# Principal layers, the surface τ matrix and decimation

## The block-tridiagonal problem

The Korringa–Kohn–Rostoker (KKR) method describes a crystal by the scattering matrices $t$ of its atoms and by the propagation between them. In its screened form the propagation is that of a reference system of repulsive scatterers, with scattering matrices $t_{\rm ref}$ and structural Green function $G_{\rm ref}$. With $\Delta t=t-t_{\rm ref}$, the Dyson equation $G=G_{\rm ref}+G_{\rm ref}\,\Delta t\,G$ has the solution

$$G=\Delta t^{-1}\tau\,\Delta t^{-1}-\Delta t^{-1},\qquad \tau=M^{-1},\qquad M=\Delta t^{-1}-G_{\rm ref}.$$

Since $\Delta t$ is diagonal in the sites, the diagonal blocks of $\tau$ give the on-site Green function and hence the local density of states. We need these blocks for a half-infinite crystal and for a slab, under four premises.

1. $M$ describes a real potential, and $\Delta t$ is invertible. The energy is $E+i\eta$ with $\eta>0$, and Green functions follow the convention $(E+i\eta-H)^{-1}$.
2. The crystal is periodic along the surface, so each parallel wave vector $\mathbf k_\parallel$ is a separate problem.
3. $G_{\rm ref}$ is zero beyond a finite range. Atomic planes are grouped into **principal layers**, thick enough that each couples to its two neighbours and no further. With $N_a$ atoms per layer cell and angular momenta up to $l_{\max}$, a block has $p=N_a(l_{\max}+1)^2$ rows.
4. The layers $j=0,1,2,\dots$ are identical and related by one translation, whose normal component is $d$. Fourier phases refer to each layer's own origin.

Then $M$ is block-tridiagonal, with three distinct $p\times p$ blocks that need not commute:

$$A=M_{00},\qquad B=M_{01},\qquad C=M_{10}.$$

The first block column of the inverse, $\tau_j\equiv\tau_{j0}$, obeys

$$A\tau_0+B\tau_1=1,\qquad C\tau_{j-1}+A\tau_j+B\tau_{j+1}=0\quad(j\ge1).\tag{1}$$

The **surface block** is $x=\tau_0$ for the solution that decays with depth. The same block of a slab of $N$ layers, defined by $\tau_N=0$, is written $x_N$.

A Bloch wave $\lambda^jw$ solves the bulk rows of (1) when

$$(C+A\lambda+B\lambda^2)\,w=0.\tag{2}$$

A factor with $|\lambda|=1$ belongs to a real wave vector and thus to a real energy, so there is none for $\eta>0$. Waves with $|\lambda|<1$ decay into the crystal. The others decay towards the surface, by $\mu=1/\lambda$ per layer. The **slowest Bloch factor** $\Lambda$ is the largest of all the moduli $|\lambda|<1$ and $|\mu|<1$.

## The result

- The surface block obeys

$$x=(M_{00}-M_{01}\,x\,M_{10})^{-1}.\tag{3}$$

- After $n$ decimation steps, $2^n$ layers have been summed. Up to a polynomial in $2^n$, the remaining couplings fall at least as fast as $\Lambda^{2^n}$, and the error in $x$ at least as fast as the square of this factor.
- At an energy inside a band and for small $\eta$, about $\log_2(\hbar v/\eta d)+\log_2\ln(1/\varepsilon)$ steps bring $\Lambda^{2^n}$ down to a tolerance $\varepsilon$, where $v$ is the largest normal group speed at that $E$ and $\mathbf k_\parallel$.
- All diagonal blocks of an $N$-layer slab cost of order $Np^3$ operations.

## Route A: block elimination

### Adding one layer

Eliminating the second group of unknowns from a partitioned matrix gives the Schur complement formula:

$$\left[\begin{pmatrix}P&X\\Y&W\end{pmatrix}^{-1}\right]_{\text{upper left}}=(P-XW^{-1}Y)^{-1}.$$

In a slab of $N+1$ layers, let $P=A$ be the outermost layer and $W$ the other $N$. The couplings $X$ and $Y$ reach the first layer of $W$ and no further, so they pick the corner block $x_N$ out of $W^{-1}$:

$$x_{N+1}=(A-Bx_NC)^{-1},\qquad x_1=A^{-1}.$$

If $x_N$ tends to an invertible limit $x$, that limit obeys (3). The term $BxC$ describes a step into the crystal, all scattering there, and a step back.

### Removing every second layer

The recursion above gains one layer per inversion. Decimation doubles the thickness instead. Suppose the retained layers obey equations of the form (1), with surface block $F_n$, interior block $A_n$ and couplings $B_n$, $C_n$. At the start $F_0=A_0=A$, $B_0=B$ and $C_0=C$. Numbering the retained layers consecutively, each odd one satisfies

$$\tau_j=-A_n^{-1}(C_n\tau_{j-1}+B_n\tau_{j+1}).$$

Insert this in the even rows. An interior layer has two odd neighbours and the surface layer has one, so

$$\begin{aligned}
F_{n+1}&=F_n-B_nA_n^{-1}C_n,\\
A_{n+1}&=A_n-B_nA_n^{-1}C_n-C_nA_n^{-1}B_n,\\
B_{n+1}&=-B_nA_n^{-1}B_n,\\
C_{n+1}&=-C_nA_n^{-1}C_n.
\end{aligned}\tag{4}$$

The form (1) is preserved, at a cost of one inversion and six products. After $n$ steps the retained layers are $0,m,2m,\dots$ in the original numbering, with $m=2^n$, and the first row reads $F_n\tau_0+B_n\tau_m=1$. Setting $\tau_m=0$ defines the slab of $m$ layers, so

$$F_n^{-1}=x_{2^n}.$$

### How fast the couplings fall

The layers below layer $j$ form a copy of the half crystal, driven in its first layer by the source $-C\tau_j$. Therefore

$$\tau_{j+1}=T\tau_j,\qquad T=-xC,\qquad \tau_j=T^jx.$$

Equation (3) now reads $x^{-1}=A+BT$. Multiplying by $T$ on the right gives $C+AT+BT^2=0$, so each eigenvalue of $T$ solves (2). Because $\tau_j$ decays, these eigenvalues have moduli below one, and hence at most $\Lambda$.

The half crystal that extends in the opposite direction has the surface block $\tilde x=(A-C\tilde xB)^{-1}$. Its layer-to-layer matrix is $S=-\tilde xB$, whose eigenvalues are factors $\mu$.

Elimination does not change the solution on the retained layers. We may thus insert $\tau_j=T^jx$, and its counterpart for the opposite half crystal, in the decimated rows:

$$C_n=-A_nT^m-B_nT^{2m},\qquad B_n=-A_nS^m-C_nS^{2m},$$

$$x^{-1}-F_n=B_nT^m.$$

Take a submultiplicative norm, and let $\sigma$ be the larger of $\|T^m\|$ and $\|S^m\|$. The larger coupling norm is at most $\|A_n\|\sigma$ plus $\sigma^2$ times itself. Once $\sigma<1$, this gives

$$\max(\|B_n\|,\|C_n\|)\le\|A_n\|\,\frac{\sigma}{1-\sigma^2}.$$

By the Jordan normal form, $\sigma$ is bounded by $\Lambda^m$ times a polynomial in $m$. If $A_n$ stays bounded, the couplings therefore fall at least as fast as $\Lambda^{2^n}$, up to that polynomial. The error $B_nT^m$ contains a second such factor.

### Counting the steps

To make $\Lambda^{2^n}$ no larger than a tolerance $\varepsilon$, we need

$$n=\left\lceil\log_2\frac{\ln(1/\varepsilon)}{\ln(1/\Lambda)}\right\rceil,\tag{5}$$

where the brackets mean rounding up.

Inside a band, $\Lambda$ follows from probability balance. At energy $E+i\eta$ the time factor makes the density $\rho$ grow at the rate $2\eta/\hbar$. The continuity equation, averaged over a cell, is then $dJ/dz=-2\eta\rho/\hbar$. To lowest order in $\eta$, a Bloch wave of normal group velocity $v$ carries the current $J=v\rho$. Hence $\rho\propto\exp(-2\eta z/\hbar v)$, and the amplitude falls by $\exp(-\eta d/\hbar|v|)$ per layer along the direction of travel.

Waves that are evanescent at $\eta=0$ keep a finite decay rate. For small $\eta$ the propagating wave of largest speed $v$ thus sets $\Lambda$, and (5) becomes

$$n=\left\lceil\log_2\frac{\hbar v}{\eta d}+\log_2\ln\frac1\varepsilon\right\rceil.\tag{6}$$

### A slab in order N

Here the blocks may differ from layer to layer. Apply the Schur formula in one sweep from each face, starting with $L_{-1}=R_N=0$:

$$L_j=(M_{jj}-M_{j,j-1}L_{j-1}M_{j-1,j})^{-1},$$

$$R_j=(M_{jj}-M_{j,j+1}R_{j+1}M_{j+1,j})^{-1}.$$

The parts of the slab on the two sides of layer $j$ are not coupled to each other, so their Schur terms add:

$$\tau_{jj}=(M_{jj}-M_{j,j-1}L_{j-1}M_{j-1,j}-M_{j,j+1}R_{j+1}M_{j+1,j})^{-1}.$$

All $N$ diagonal blocks take at most $3N$ inversions of size $p$ and a fixed number of products per layer. The cost is of order $Np^3$. This count concerns the diagonal blocks, since the full inverse has $N^2$ blocks.

## Route B: superposition of Bloch waves

### The surface block from decaying waves

This route starts from the solutions of (2) and builds $\tau$ from them. Suppose that the $p$ waves with $|\lambda|<1$ have linearly independent vectors $w$, and define a matrix $T$ by $Tw=\lambda w$ for each. Suppose the same of the $p$ waves with $|\mu|<1$, whose vectors obey $(B+A\mu+C\mu^2)w'=0$, and define $S$ by $Sw'=\mu w'$. Each set is a basis, so

$$C+AT+BT^2=0,\qquad B+AS+CS^2=0.\tag{7}$$

Both matrices are diagonalisable, and the norms of $T^m$ and $S^m$ are at most a constant times $\Lambda^m$.

The superposition of inward-decaying waves with the value $x$ on layer 0 is $\tau_j=T^jx$. It satisfies every bulk row of (1), and the surface row requires

$$x=(A+BT)^{-1}.$$

The first of equations (7) says $(A+BT)T=-C$, that is, $T=-xC$. Substituting this gives (3). Equation (3) is quadratic in $x$, and the construction singles out its decaying solution.

### A segment of any length

Between layers 0 and $m$, use both families of waves:

$$\tau_j=T^ja+S^{m-j}b.\tag{8}$$

The end values are $\tau_0=a+S^mb$ and $\tau_m=T^ma+b$. Solving for the amplitudes gives

$$a=Q_m(\tau_0-S^m\tau_m),\qquad b=\tilde Q_m(\tau_m-T^m\tau_0),$$

$$Q_m=(1-S^mT^m)^{-1},\qquad \tilde Q_m=(1-T^mS^m)^{-1}.$$

The segment acts on its end layers through $B\tau_1$ and $C\tau_{m-1}$. From (8),

$$\tau_1-T\tau_0=(1-TS)S^{m-1}b,\qquad \tau_{m-1}-S\tau_m=(1-ST)T^{m-1}a.$$

Define $K=A+BT+CS$. Equations (7) give $B(1-TS)=-KS$ and $C(1-ST)=-KT$, so

$$B\tau_1=BT\tau_0-KS^mb,\qquad C\tau_{m-1}=CS\tau_m-KT^ma.$$

Now divide the half crystal into such segments and insert these expressions in the rows of layers $0,m,2m,\dots$. The rows again have the form (1), with the surface block, interior block and couplings

$$\begin{aligned}
\hat F(m)&=x^{-1}+KS^m\tilde Q_mT^m,\\
\hat A(m)&=K+KS^m\tilde Q_mT^m+KT^mQ_mS^m,\\
\hat B(m)&=-KS^m\tilde Q_m,\\
\hat C(m)&=-KT^mQ_m.
\end{aligned}\tag{9}$$

Setting $\tau_m=0$ shows that $\hat F(m)^{-1}=x_m$. As $m$ grows, $Q_m$ and $\tilde Q_m$ tend to the unit matrix. The couplings then fall at least as fast as $\Lambda^m$, the interior block tends to $K$, and $\hat F(m)-x^{-1}$ is at most of order $\Lambda^{2m}$.

### Doubling

A segment of length $2m$ consists of two segments of length $m$. The row of their shared layer,

$$\hat C(m)\tau_0+\hat A(m)\tau_m+\hat B(m)\tau_{2m}=0,$$

fixes $\tau_m$ with one inversion. Because the end values determine the interior of a segment, substituting this $\tau_m$ must produce the blocks (9) at length $2m$. For example, $\hat B(2m)=-\hat B(m)\hat A(m)^{-1}\hat B(m)$.

This joining is one decimation step. At $m=1$ the blocks (9) are the original ones, so $n$ steps reach $m=2^n$. They sum $2^n$ layers and leave couplings at most of order $\Lambda^{2^n}$.

### The step count from the band structure

Write $\lambda=e^{ikd}$. Let a nondegenerate band $\mathcal E(k)$ cross $E$ at the real wave number $k_0$, with slope $\hbar v\ne0$. The band is analytic there, and the solution of $\mathcal E(k)=E+i\eta$ to first order in $\eta$ is

$$k=k_0+\frac{i\eta}{\hbar v},\qquad |\lambda|=\exp\left(-\frac{\eta d}{\hbar v}\right).$$

Waves with $v>0$ belong to $T$, and those with $v<0$ belong to $S$. The largest speed gives the slowest decay, $\ln(1/\Lambda)=\eta d/\hbar v$. The condition $\Lambda^{2^n}\le\varepsilon$ becomes $2^n\ge(\hbar v/\eta d)\ln(1/\varepsilon)$, which is (6).

### A slab in order N

In the infinite crystal, a unit source in layer $r$ produces $T^{j-r}K^{-1}$ for $j\ge r$ and $S^{r-j}K^{-1}$ for $j\le r$. Indeed, row $r$ then reads $(CS+A+BT)K^{-1}=1$.

For a slab of layers $0,\dots,N-1$, add a segment solution (8) of length $N+1$ that cancels this wave at $j=-1$ and $j=N$. The required powers of $T$ and $S$ take of order $N$ products and are computed once. Each diagonal block $\tau_{rr}$ then takes a fixed number of further products, so the total cost is again of order $Np^3$.

## What each route assumes

Both routes use the four opening premises and take the decaying solution of (1) to be unique. Their further premises differ.

| Question | Route A | Route B |
|---|---|---|
| What must be invertible? | Each block inverted in the elimination, and the limits $x$ and $\tilde x$ | $A+BT$, $K$, $1-S^mT^m$ and the interior of each segment |
| Are Bloch vectors needed? | No basis of them is needed | Two bases of $p$ vectors each |
| Does $x_N$ converge? | Assumed, with decaying columns, for both half crystals | Derived in (9) |
| Is $A_n$ bounded? | Assumed | Derived: it tends to $K$ |
| What is found for the couplings? | An upper bound | A closed form |
| Where does $v$ come from? | Continuity equation with $J=v\rho$ | Analytic continuation of the band |
| Which slabs cost order $N$? | Blocks may vary with depth | Identical layers |

In both routes, (6) is of first order in $\eta$ and requires a nondegenerate band with $v\ne0$. 

## Example: a Shockley state on a model metal face

### The model and its blocks

Consider a model for the (111) face of a wiring metal such as copper. Each atomic plane is a uniform repulsive sheet $U\delta(z-jd)$, the potential between the planes is zero, and the vacuum is a step of height $V_0$ at $z=-d/2$. The electron has the free mass $m_e$, and $\mathbf k_\parallel=0$.

The assumed parameters are $d$ = 0.2 nm, $U$ = 0.5 eV nm and $V_0$ = 15 eV. All numbers below belong to this model and are not properties of copper.

Measure lengths in $d$ and energies in $E_d=\hbar^2/2m_ed^2$ = 0.952 eV. Put $\theta^2=(E+i\eta)/E_d$ and $u=U/(dE_d)$ = 2.62. The free Green function between planes is

$$\mathcal G_{jj'}=\gamma\,e^{i\theta|j-j'|},\qquad \gamma=\frac1{2i\theta},$$

and its off-diagonal part is $g=\mathcal G-\gamma$. One sheet has $t=u/(1-u\gamma)$.

Choose impenetrable sheets, $u\to\infty$, as the reference, so that $t_{\rm ref}=-1/\gamma$. Then

$$\Delta t^{-1}=\gamma-u\gamma^2,\qquad G_{\rm ref}=g(1-t_{\rm ref}\,g)^{-1}=\gamma-\gamma^2\mathcal G^{-1},$$

and $M=\gamma^2(\mathcal G^{-1}-u)$. Direct multiplication shows that $\mathcal G^{-1}$ is tridiagonal, with $-2\theta\cot\theta$ on the diagonal and $\theta/\sin\theta$ beside it. One plane is therefore a principal layer, with $p=1$. Dropping the common factor $\gamma^2$, which moves neither Bloch factors nor poles, leaves

$$A=-2\theta\cot\theta-u,\qquad B=C=\frac{\theta}{\sin\theta}.$$

Equation (2) becomes

$$\frac12\left(\lambda+\frac1\lambda\right)=f(\theta)=\cos\theta+\frac{u}{2\theta}\sin\theta.$$

With $\lambda$ the root inside the unit circle, $T=S=\lambda$, $x=-\lambda/B$ and $K=B(\lambda-1/\lambda)$.

### Convergence inside a band

At $E$ = 6 eV we have $f$ = −0.498, so the energy lies in a band. Differentiating $\cos kd=f$ gives

$$\frac{\hbar v}{d}=\frac{2E_d\,\theta\sqrt{1-f^2}}{|df/d\theta|},$$

which is 3.65 eV, or $v$ = 1.11 × 10⁶ m/s. Evaluating the decimated blocks from (9), with $m=2^n$, at $\eta$ = 100 meV gives the following values.

| $n$ | Layers | $\lvert B_n/K\rvert$ | $\Lambda^{2^n}$ | Relative error of $F_n^{-1}$ |
|---|---|---|---|---|
| 5 | 32 | 0.386 | 0.416 | 0.349 |
| 6 | 64 | 0.170 | 0.173 | 0.0503 |
| 7 | 128 | 0.0300 | 0.0300 | 0.00152 |
| 8 | 256 | 9.01 × 10⁻⁴ | 9.01 × 10⁻⁴ | 1.37 × 10⁻⁶ |

The coupling from the elimination approaches $|K|\Lambda^{2^n}$, as (9) requires. For the tolerance $\varepsilon$ = 1 × 10⁻⁸, the step counts are as follows.

| $\eta$ (meV) | Decay length $1/\ln(1/\Lambda)$ in layers | $\hbar v/\eta d$ | Steps from (6) |
|---|---|---|---|
| 100 | 36.5 | 36.5 | 10 |
| 10 | 365 | 365 | 13 |
| 1 | 3650 | 3650 | 17 |

A tenfold smaller $\eta$ needs ten times as many layers, but adds just 3.32 steps before rounding.

### The surface state as a pole

A gap, $f<-1$, extends from $\theta=\pi$ to the next root of $f=-1$, that is, from 9.401 eV to 13.80 eV. Inside it $\lambda=f+\sqrt{f^2-1}$ is real and negative.

To include the vacuum, note that the wave function between planes 0 and 1 is

$$\psi(z)=\frac{\psi_0\sin\theta(1-z)+\psi_1\sin\theta z}{\sin\theta},$$

and likewise in the other cells. Each bulk row of $M$ is therefore the slope condition $\psi'(j^+)-\psi'(j^-)-u\psi_j=0$, and $M^{-1}$ is the Green function on the planes.

In the vacuum $\psi\propto e^{\kappa z}$, with $\kappa=\sqrt{V_0/E_d-\theta^2}$. Carrying this wave across the half spacing to plane 0 gives the logarithmic derivative

$$\ell=\frac{\psi'(0^-)}{\psi_0}=\theta\,\frac{\kappa\cos(\theta/2)-\theta\sin(\theta/2)}{\theta\cos(\theta/2)+\kappa\sin(\theta/2)}.$$

The first diagonal element becomes $A_s=-\theta\cot\theta-u-\ell$, and the other elements are unchanged. One Schur step attaches this layer to the half crystal:

$$x_s=\frac1{A_s-BxC}=\frac1{D(\theta)},\qquad D=A_s+B\lambda.$$

A zero of $D$ is a pole of the surface block. At that energy the equations have a solution without a source, decaying into both vacuum and crystal. The outermost plane has the bulk strength $u$, so the state arises from terminating the crystal: it is the model's **Shockley state**.

Solving $D(\theta_s)=0$ gives $E_s$ = 10.73 eV, which is 1.33 eV above the lower gap edge. There $\lambda$ = −0.708, so the amplitude changes sign from plane to plane and decays over a length of 0.578 nm.

Near the pole, the spectral representation of the Green function gives $x_s\simeq Z/(\theta^2-\theta_s^2)$. The residue $Z=2\theta_s/D'(\theta_s)$ = 0.187 is the probability density of the normalised state on the outermost plane, in units of $1/d$.

To find the pole by decimation, start (4) with $F_0=A_s$. The increments of $F_n$ do not depend on its starting value, so (9) gives

$$F_n=D+K\,\frac{\lambda^{2m}}{1-\lambda^{2m}},\qquad m=2^n.$$

The zero of $F_n$ lies above $E_s$ by 119 meV for $n=2$, by 7.76 meV for $n=3$ and by 0.0309 meV for $n=4$. At $E_s$ with $\eta=0$ we have $\Lambda=|\lambda|<1$, and both $x=-\lambda/B$ and $K$ are finite and nonzero. The couplings in (9) therefore fall as $\Lambda^{2^n}$ at this real energy too, and (5) gives 6 steps for the same tolerance $\varepsilon$.

How does the number of steps change as the energy passes from the band into the gap? The plot shows the count (5) before rounding, for $\varepsilon$ = 1 × 10⁻⁸ and the three values of $\eta$ used above. Inside the band each tenfold reduction of $\eta$ adds about 3.32 steps, whereas beyond the gap edge at 9.401 eV the waves decay even at $\eta=0$, so the three curves drop and merge.

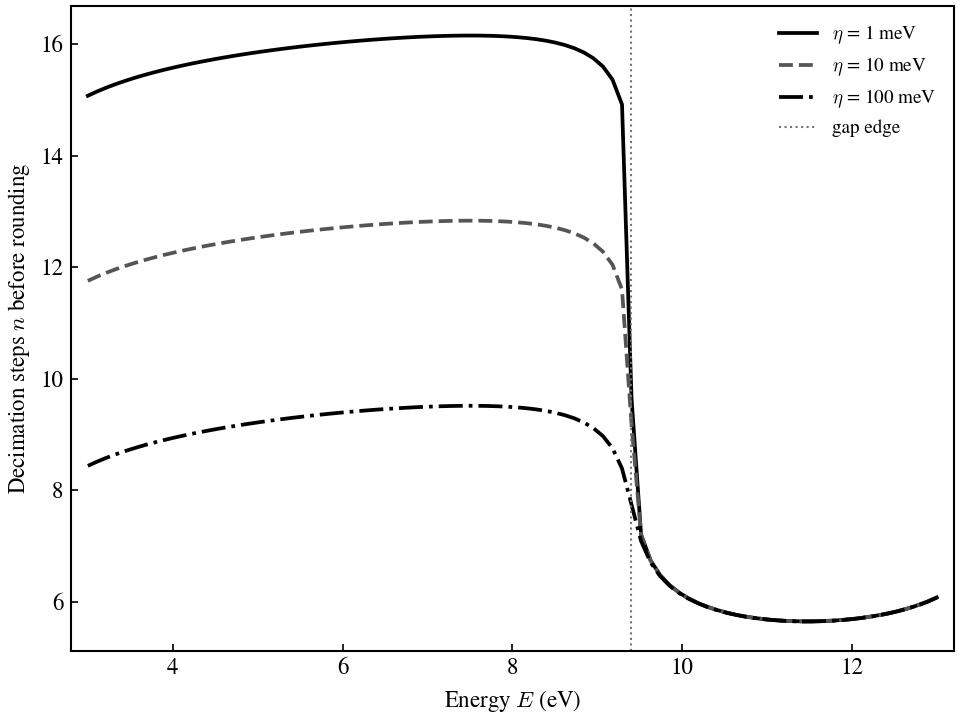

